# Avalanche condition of a punch-through GaN drift layer

## 1. Layer, conventions, result

**Geometry.** One-dimensional reverse-biased junction.

- $x<0$: p$^+$ region, taken as field-free.
- $0<x<W$: n-type drift layer with uniform density $N$ of ionised donors.
- $x>W$: n$^+$ region, taken as field-free.
- The $c$ axis of the crystal lies along $x$.

**Field.** $E(x)\ge 0$ is the magnitude of the field, which points towards $-x$. Electrons drift towards $+x$, holes towards $-x$. Write

$$E_m=E(0),\qquad E_W=E(W),\qquad a=\frac{qN}{\varepsilon},$$

with $q>0$ the elementary charge and $\varepsilon$ the static permittivity along $c$.

**Punch-through.** The whole layer is depleted at breakdown, so $E_W\ge 0$ at $x=W$.

**Ionisation coefficients.** $\alpha$ is the mean number of pairs that one electron creates per unit length of drift, and $\beta$ is the same for a hole. The model sets

$$\alpha=\beta=C\,E^n,\qquad C>0,\quad n>0 .$$

**Breakdown.** With a steady, positive supply of carriers, breakdown is the lowest $E_m$ at which the mean current has no finite steady value. $V_B$ is the total potential drop across the drift layer at that point, that is, applied reverse bias plus built-in potential.

**Result.**

$$\boxed{E_m^{\,n+1}-\left(E_m-\frac{qNW}{\varepsilon}\right)^{n+1}=\frac{(n+1)\,qN}{\varepsilon C}},\qquad \boxed{V_B=E_mW-\frac{qNW^2}{2\varepsilon}}$$

The first equation fixes $E_m$. The second converts it to a voltage.

**Data for the example.**

- Layer: $W$ = 10 µm, $N$ = 2 × 10¹⁵ cm⁻³, temperature 300 K.
- Relative permittivity along $c$: 10.4 (compiled value, Ioffe Institute).
- Assumed ionisation law: exponent $n$ = 7 and coefficient $\alpha_r$ = 3000 cm⁻¹ at the reference field $E_r$ = 3 × 10⁶ V/cm, so that $C=\alpha_r/E_r^{\,n}$.

The ionisation law is a model input. The breakdown fields and voltages below therefore belong to the model.

## 2. Route 1: steady fluxes, then integration over the field

### Field profile

The field component along $+x$ is $-E$. Gauss's law in the depleted layer reads

$$\frac{d(-E)}{dx}=\frac{qN}{\varepsilon}\quad\Rightarrow\quad \frac{dE}{dx}=-a\quad\Rightarrow\quad E(x)=E_m-ax .$$

At the far end $E_W=E_m-aW$. In the example the field falls across the layer by $aW$ = 3.48 × 10⁵ V/cm.

### Flux balance

Let $F_n(x)$ be the electron flux towards $+x$ and $F_p(x)$ the hole flux towards $-x$, both counted positive. Let $g(x)\ge 0$ be the generation rate per volume from causes other than impact ionisation. Recombination in the layer is left out of the model.

Each generated pair adds one electron to the flux leaving to the right and one hole to the flux leaving to the left. In the steady state

$$\frac{dF_n}{dx}=\alpha F_n+\beta F_p+g,\qquad \frac{dF_p}{dx}=-(\alpha F_n+\beta F_p+g).$$

Adding the two equations gives

$$\frac{d}{dx}(F_n+F_p)=0 .$$

The total $F=F_n+F_p$ is uniform, and the current density has magnitude $qF$.

With $\alpha=\beta$ the source term depends on $F$ alone:

$$\frac{dF_n}{dx}=\alpha(x)\,F+g(x).$$

### Where the steady state is lost

Integrate from $0$ to $W$:

$$F_n(W)-F_n(0)=F\,I+\int_0^W g\,dx,\qquad I\equiv\int_0^W\alpha\,dx .$$

The boundary data are the injected fluxes: $F_n(0)$ electrons from the p$^+$ side and $F_p(W)$ holes from the n$^+$ side. Insert $F_n(W)=F-F_p(W)$ and collect terms:

$$F\,(1-I)=S,\qquad S=F_n(0)+F_p(W)+\int_0^W g\,dx .$$

- For $I<1$: $F=S/(1-I)$, finite and positive.
- For $I\to1^-$: $F\to\infty$.
- For $I\ge1$ and $S>0$: no non-negative $F$ satisfies the equation.

Hence breakdown is at

$$I=\int_0^W\alpha\,dx=1 .$$

The place where the carriers enter has dropped out: $S$ contains electrons, holes and background pairs with equal weight.

### The integral

Use the field as the variable. Since $dx=-dE/a$,

$$I=\int_0^W C\,E(x)^n\,dx=\frac{C}{a}\int_{E_W}^{E_m}E^n\,dE=\frac{C}{(n+1)\,a}\left(E_m^{\,n+1}-E_W^{\,n+1}\right).$$

Set $I=1$, multiply by $(n+1)a/C$ and insert $E_W=E_m-aW$:

$$E_m^{\,n+1}-(E_m-aW)^{n+1}=\frac{(n+1)\,a}{C}.$$

With $a=qN/\varepsilon$ this is the first boxed equation.

### The voltage

$$V_B=\int_0^W(E_m-ax)\,dx=E_mW-\frac{aW^2}{2}.$$

This is the second boxed equation.

### Existence of the root

At fixed $N$ and $W$,

$$\frac{\partial I}{\partial E_m}=\frac{C}{a}\left(E_m^{\,n}-E_W^{\,n}\right)>0 ,$$

so $I$ rises steadily with $E_m$ and grows without bound. The smallest value of $E_m$ compatible with full depletion is $aW$, where $E_W=0$ and

$$I(E_m=aW)=\frac{C\,a^nW^{n+1}}{n+1}.$$

A root with $E_m\ge aW$ exists if this value does not exceed 1, and monotonicity makes it the sole root. Solving for the doping gives

$$N\le N_{pt}=\frac{\varepsilon}{q}\left(\frac{n+1}{C\,W^{n+1}}\right)^{1/n}.$$

For $N>N_{pt}$ the value $I=1$ is reached before the depletion edge arrives at $x=W$, and the punch-through formula does not apply. In the model $N_{pt}$ = 1.98 × 10¹⁶ cm⁻³, above the doping of the layer.

### Numbers

Scale the fields with $E_r$: $y=E_m/E_r$ and $s=aW/E_r$. The condition becomes

$$y^{\,n+1}-(y-s)^{n+1}=\frac{(n+1)\,a}{\alpha_rE_r}.$$

Its root on $y\ge s$ gives:

- peak field $E_m$ = 2.726 × 10⁶ V/cm,
- far-end field $E_W$ = 2.379 × 10⁶ V/cm, positive as punch-through requires,
- breakdown voltage $V_B$ = 2553 V.

The half of the layer next to the junction contributes

$$\frac{C}{(n+1)a}\left[E_m^{\,n+1}-\left(E_m-\tfrac{aW}{2}\right)^{n+1}\right]$$

to the unit integral, which is 61.7 percent.

### Sensitivity to the assumed coefficient

Keep $I=1$ while $C$ changes at fixed $n$, $N$ and $W$. Because $I$ is proportional to $C$,

$$0=\frac{dI}{d\ln C}=I+\frac{\partial I}{\partial E_m}\frac{dE_m}{d\ln C}.$$

With $I=1$ and $dV_B=W\,dE_m$,

$$\frac{dV_B}{d\ln C}=-\frac{aW}{C\left(E_m^{\,n}-E_W^{\,n}\right)}.$$

The magnitude in the example is 368 V. To first order, raising $C$ by one percent therefore lowers $V_B$ by 3.68 V.

## 3. Route 2: generations of pairs, then a series about the mean field

This route starts again from charges and single carriers. It uses neither the flux equations nor the integration over the field.

### Field and voltage from charge sheets

Cut the donor charge into sheets. The sheet between $x'$ and $x'+dx'$ carries the charge $qN\,dx'$ per area. Pair it with an equal negative charge on the face $x=0$. The two sheets form a parallel-plate capacitor:

- field $a\,dx'$ for $0<x<x'$, zero elsewhere,
- potential drop $a\,x'\,dx'$.

The n$^+$ face at $x=W$ carries a further positive charge $\varepsilon E_W$ per area, also paired with negative charge at $x=0$. It gives the field $E_W$ throughout the layer and the drop $E_WW$.

Superpose:

$$E(x)=E_W+\int_x^W a\,dx'=E_W+a(W-x),$$

$$V=E_WW+\int_0^W a\,x'\,dx'=E_WW+\frac{aW^2}{2}.$$

At $x=0$ the first line gives $E_m=E_W+aW$. Eliminate $E_W$ from the second:

$$V=E_mW-\frac{aW^2}{2}.$$

At breakdown this is the second boxed equation. The mean field is

$$\bar E=\frac{V}{W}=E_m-\frac{aW}{2}=E_W+\frac{aW}{2}.$$

### Offspring of one pair

Take a pair born at $x$. Its electron drifts from $x$ to $W$, its hole from $x$ to $0$. The mean number of pairs that these two carriers create directly is

$$m(x)=\int_x^W\alpha\,dx'+\int_0^x\beta\,dx' .$$

For $\alpha=\beta$ the two paths join into one passage through the layer:

$$m=\int_0^W\alpha\,dx',$$

whatever the birthplace $x$.

### Sum over generations

Let $Z_k$ be the number of pairs in generation $k$, with $Z_0=1$. Each pair has the mean offspring $m$ wherever it was born. Linearity of the mean gives

$$\langle Z_{k+1}\rangle=m\,\langle Z_k\rangle\quad\Rightarrow\quad\langle Z_k\rangle=m^k .$$

The mean size of the whole family, first pair included, is

$$M=\sum_{k=0}^{\infty}m^k=\frac{1}{1-m}\quad(m<1),\qquad M=\infty\quad(m\ge1).$$

An electron injected at $x=0$ or a hole injected at $x=W$ crosses the whole layer. It also has mean offspring $m$ and starts a family of the same mean size.

A steady supply starts families at a constant rate, and each collected pair moves one elementary charge through the outer circuit. The mean current is finite for $m<1$ and has no finite steady value for $m\ge1$. Breakdown is at $m=1$: each pair replaces itself once on average.

### Mean offspring as a series

Measure position from the middle of the layer:

$$x=\frac{W}{2}(1-t),\qquad -1\le t\le1 .$$

The field becomes

$$E=\bar E\,(1+ut),\qquad u=\frac{aW}{2\bar E}.$$

Since $E_W=\bar E(1-u)\ge0$, punch-through means $0<u\le1$. With $dx=-\tfrac{W}{2}dt$,

$$m=C\,W\bar E^{\,n}\;\frac12\int_{-1}^{1}(1+ut)^n\,dt .$$

Expand $(1+ut)^n$ by the binomial theorem. For $n>0$ the coefficients $\binom nj$ are absolutely summable, so the series converges uniformly for $|ut|\le1$ and may be integrated term by term. Odd powers of $t$ average to zero, and $t^{2k}$ averages to $1/(2k+1)$:

$$m=C\,W\bar E^{\,n}\sum_{k=0}^{\infty}\binom{n}{2k}\frac{u^{2k}}{2k+1}.$$

### Summing the series

From the product form of the binomial coefficient,

$$\frac{1}{2k+1}\binom{n}{2k}=\frac{1}{n+1}\binom{n+1}{2k+1}.$$

Therefore

$$\sum_{k=0}^{\infty}\binom{n}{2k}\frac{u^{2k}}{2k+1}=\frac{1}{(n+1)u}\sum_{k=0}^{\infty}\binom{n+1}{2k+1}u^{2k+1}.$$

The sum on the right is the odd part of $(1+u)^{n+1}$:

$$\sum_{k=0}^{\infty}\binom{n+1}{2k+1}u^{2k+1}=\frac{(1+u)^{n+1}-(1-u)^{n+1}}{2}.$$

Hence

$$m=C\,W\bar E^{\,n}\;\frac{(1+u)^{n+1}-(1-u)^{n+1}}{2(n+1)u}.$$

Multiply numerator and denominator by $\bar E$ and use

$$\bar E(1+u)=E_m,\qquad \bar E(1-u)=E_W,\qquad 2u\bar E=aW .$$

The factor $W$ cancels:

$$m=\frac{C}{(n+1)\,a}\left(E_m^{\,n+1}-E_W^{\,n+1}\right).$$

Setting $m=1$ with $E_W=E_m-aW$ and $a=qN/\varepsilon$ gives the first boxed equation.

### Numbers from the series

For $n=7$ the series ends after four terms. With $z=\bar E/E_r$ and $h=aW/(2E_r)$, the condition $m=1$ is

$$z^7+7z^5h^2+7z^3h^4+z\,h^6=\frac{1}{\alpha_rW}.$$

The root on $z\ge h$ gives $\bar E$ = 2.553 × 10⁶ V/cm and $V_B=\bar EW$ = 2553 V, in agreement with Route 1.

### What doping does at fixed width

Write the mean offspring as

$$m=\frac{CW}{2}\int_{-1}^{1}(\bar E+\delta t)^n\,dt,\qquad \delta=\frac{aW}{2}.$$

Differentiate with respect to $\delta$ and combine $t$ with $-t$:

$$\frac{\partial m}{\partial\delta}=\frac{nCW}{2}\int_0^1 t\left[(\bar E+\delta t)^{n-1}-(\bar E-\delta t)^{n-1}\right]dt .$$

For $n>1$ and $\delta>0$ this is positive. The mean offspring also rises with $\bar E$. To keep $m=1$ while $N$ grows, $\bar E$ must fall, and $V_B=\bar EW$ falls with it.

The two ends of the punch-through range have closed forms:

- $N\to0$: the field is uniform, $C\,W\bar E^{\,n}=1$, and $V_0=W\,(CW)^{-1/n}$.
- $N=N_{pt}$: the field is triangular, $E_W=0$, and $V_{pt}=\tfrac12W\left(\dfrac{n+1}{CW}\right)^{1/n}$.

Their ratio is free of $C$ and $W$:

$$\frac{V_{pt}}{V_0}=\frac{(n+1)^{1/n}}{2}.$$

For the assumed exponent it equals 0.673. The table keeps $W$ and the ionisation law fixed and varies $N$.

| $N$ (cm⁻³) | $E_m$ (V/cm) | $E_W$ (V/cm) | $V_B$ (V) |
|---|---|---|---|
| $\to0$ | 2.56 × 10⁶ | 2.56 × 10⁶ | 2564 |
| 2 × 10¹⁵ | 2.73 × 10⁶ | 2.38 × 10⁶ | 2553 |
| 5 × 10¹⁵ | 2.93 × 10⁶ | 2.06 × 10⁶ | 2493 |
| 10¹⁶ | 3.17 × 10⁶ | 1.43 × 10⁶ | 2299 |
| 1.98 × 10¹⁶ | 3.45 × 10⁶ | 0 | 1726 |

Down the table the peak field rises while the voltage falls: the steeper profile concentrates ionisation near the junction and lowers the mean field.

The plot below shows the peak, mean and far-end fields at breakdown against $N$, for $W$ = 10 µm and the assumed ionisation law. The three fields start together at low doping and spread apart as $N$ grows, with $E_W$ falling towards zero as $N$ approaches $N_{pt}$. The mean field, and with it $V_B=\bar EW$, falls slowly at first and then faster.

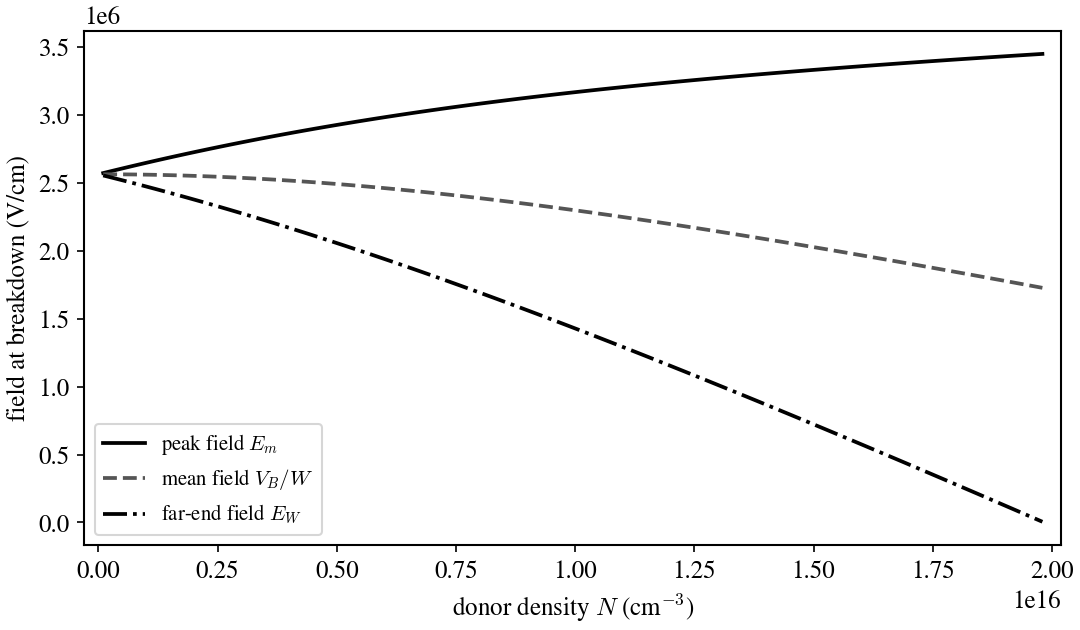

## 4. What each route assumes

### Shared premises

- **Planar geometry.** Field and fluxes depend on $x$ alone.
- **Fixed charge.** Donors are fully ionised and uniform, and the charge of the moving carriers is left out of Gauss's law. The condition thus describes the onset approached from low current.
- **Uniform polarisation.** Polarisation then adds no volume charge inside the layer. Sheet charge at the faces is contained in the values of $E_m$ and $E_W$.
- **Local ionisation.** $\alpha$ and $\beta$ at $x$ depend on the field at $x$, and a new carrier ionises at this rate from its birthplace onwards.
- **Equal power laws.** $\alpha=\beta=CE^n$ with one $C$ and one $n$ over the whole range from $E_W$ to $E_m$.
- **No loss, no outside gain.** Carriers do not recombine in the layer, and ionisation is confined to $0<x<W$.
- **Full depletion.** $N\le N_{pt}$.

### Route 1

- Needs a steady state with $S>0$, and identifies breakdown with the loss of that state.
- Treats the fluxes as continuous mean quantities.
- Uses $\alpha=\beta$ to turn the source term into $\alpha F$ with uniform $F$. With $\alpha\ne\beta$ the source is $\beta F+(\alpha-\beta)F_n$, and $F_n$ has to be found from a differential equation.
- Uses the linear profile through the constant Jacobian $dx/dE=-1/a$.

### Route 2

- Needs the mean offspring of single carriers, and identifies breakdown with an infinite mean family.
- Needs no steady-state equation inside the layer and no distribution of the offspring number beyond its mean.
- Uses $\alpha=\beta$ to make $m$ independent of the birthplace. In general $dm/dx=\beta(x)-\alpha(x)$, so with unequal coefficients the step $\langle Z_k\rangle=m^k$ is lost.
- Uses the linear profile through its symmetry about the middle of the layer, which removes the odd terms, and uses $n>0$ with $u\le1$ for the convergence of the series.

### Where the routes meet

Route 1 finds $F=S/(1-I)$ from a boundary-value problem. Route 2 finds $M=1/(1-m)$ from a geometric series. Both $I$ and $m$ equal $\int_0^W\alpha\,dx$, so the mean family size is the multiplication factor $F/S$, and both routes place breakdown at the same peak field.